## At what voltage step does an undamped micromirror pull in?

My aluminium piston mirror has a rest gap of 2 µm. It starts at rest, and an ideal source switches from zero to a constant voltage $V$. How do the pull-in threshold and the closing time scale with the design parameters?

---

### Answer

**Pull-in occurs above**

$$V_d=\sqrt{\frac{kg^3}{4\varepsilon_0A}}=\sqrt{\frac{27}{32}}\,V_{PI}\approx 0.919\,V_{PI},$$

where $V_{PI}$ is the static pull-in voltage. The bounded peak travel tends to $g/2$ as $V\to V_d$ from below.

The model is a rigid plate of mass $m$ and area $A$ on a linear spring $k$, in vacuum, with no fringing field, damping or stop before contact. Travel $x$ is positive towards the fixed electrode.

### One group controls the motion

Set $u=x/g$, $\tau=t\sqrt{k/m}$ and $r=V/V_d$. Then

$$u''=-u+\frac{r^2}{8(1-u)^2}.$$

Integrating from rest at $u=0$ gives

$$u'^2=\frac{u}{1-u}\left[\frac{r^2}{4}-u(1-u)\right].$$

Since $u(1-u)$ peaks at $1/4$, where $u=1/2$, a turning point exists for $r<1$. For $r>1$ the bracket stays positive and the plate reaches contact. At $r=1$ the speed vanishes linearly at $u=1/2$, so the plate approaches $g/2$ for an infinite time.

Static balance requires $u(1-u)^2=r^2/8$. The left side peaks at $4/27$, where $u=1/3$, so $V_{PI}=\sqrt{32/27}\,V_d$. Between $V_d$ and $V_{PI}$ a stable equilibrium exists, but a step from rest carries the plate past it.

### Below threshold: travel

The first turning point is

$$\frac{x_m}{g}=\frac{1-\sqrt{1-r^2}}{2}.$$

- **Weak drive, $r\to0$:** $x_m\simeq\dfrac{\varepsilon_0AV^2}{kg^2}\left(1+\dfrac{r^2}{4}\right)$.
- **Near threshold, $r\to1^-$:** $x_m\simeq\dfrac g2\left(1-\sqrt{2(1-r)}\right)$.

### Above threshold: closing time

Substituting $u=(1+\sin\theta)/2$ and dropping the odd part of the integrand gives

$$\tau_c=2\int_0^{\pi/2}\frac{d\theta}{\sqrt{r^2-\cos^2\theta}}=\frac2r K\!\left(\frac1{r^2}\right),$$

with $K(q)=\int_0^{\pi/2}d\theta/\sqrt{1-q\sin^2\theta}$.

- **Near threshold, $r\to1^+$:** $K(q)\simeq\tfrac12\ln[16/(1-q)]$ as $q\to1$, so $\tau_c\simeq\ln[16/(r^2-1)]$.
- **Strong drive, $r\to\infty$:** $\tau_c\simeq\dfrac{\pi}{r}\left(1+\dfrac1{4r^2}\right)$. The leading time is $t_c=\dfrac{\pi}{2V}\sqrt{\dfrac{mg^3}{\varepsilon_0A}}$, independent of $k$.

The logarithm and the leading law $\pi/r$ cross at $r=2.20$.

The scaled closing time $\tau_c$ is plotted against the excess drive $r-1$ on a logarithmic axis, together with the two leading laws. The full result follows the logarithm near threshold and approaches $\pi/r$ at strong drive. Where the two laws cross, at $r=2.20$, it lies slightly above both.

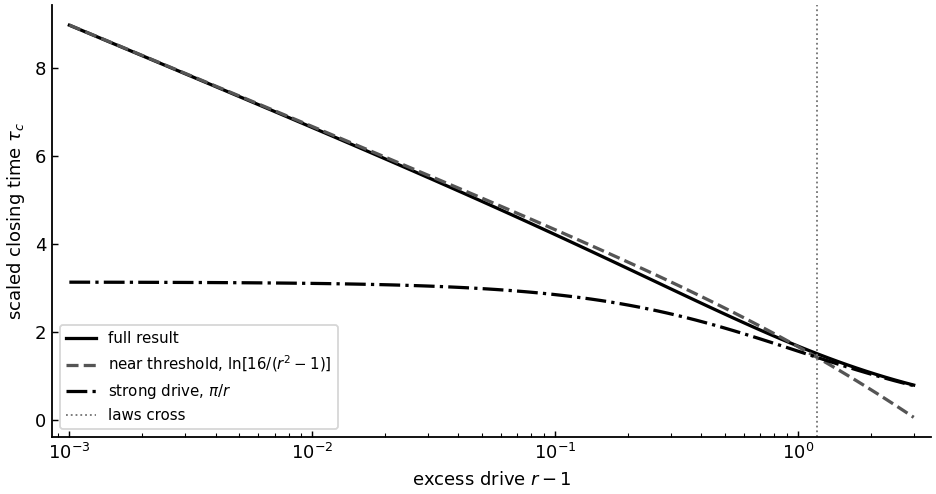

### Numbers for the mirror

Take assumed values $A=1000$ µm², $k=1$ N/m and $m=3 \times 10^{-12}$ kg. The results belong to this model mirror.

- $V_d=15.0$ V and $V_{PI}=16.4$ V.
- A 10 V step gives a peak travel of 0.253 µm.
- A step to $V_{PI}$ closes the gap in 7.54 µs.
- The closing-time laws cross at 33.0 V.

Each row below varies one parameter from the 10 V case and gives its value at $r=1$:

| Parameter | $r$ scales as | Value at $r=1$ | Pull-in side |
|---|---|---|---|
| $V$ | $V$ | 15.0 V | larger |
| $A$ | $A^{1/2}$ | 2260 µm² | larger |
| $k$ | $k^{-1/2}$ | 0.443 N/m | smaller |
| $g$ | $g^{-3/2}$ | 1.52 µm | smaller |

Mass has no threshold: at fixed $r$, small or large $m$ rescales every time by $\sqrt m$ and leaves the travel unchanged.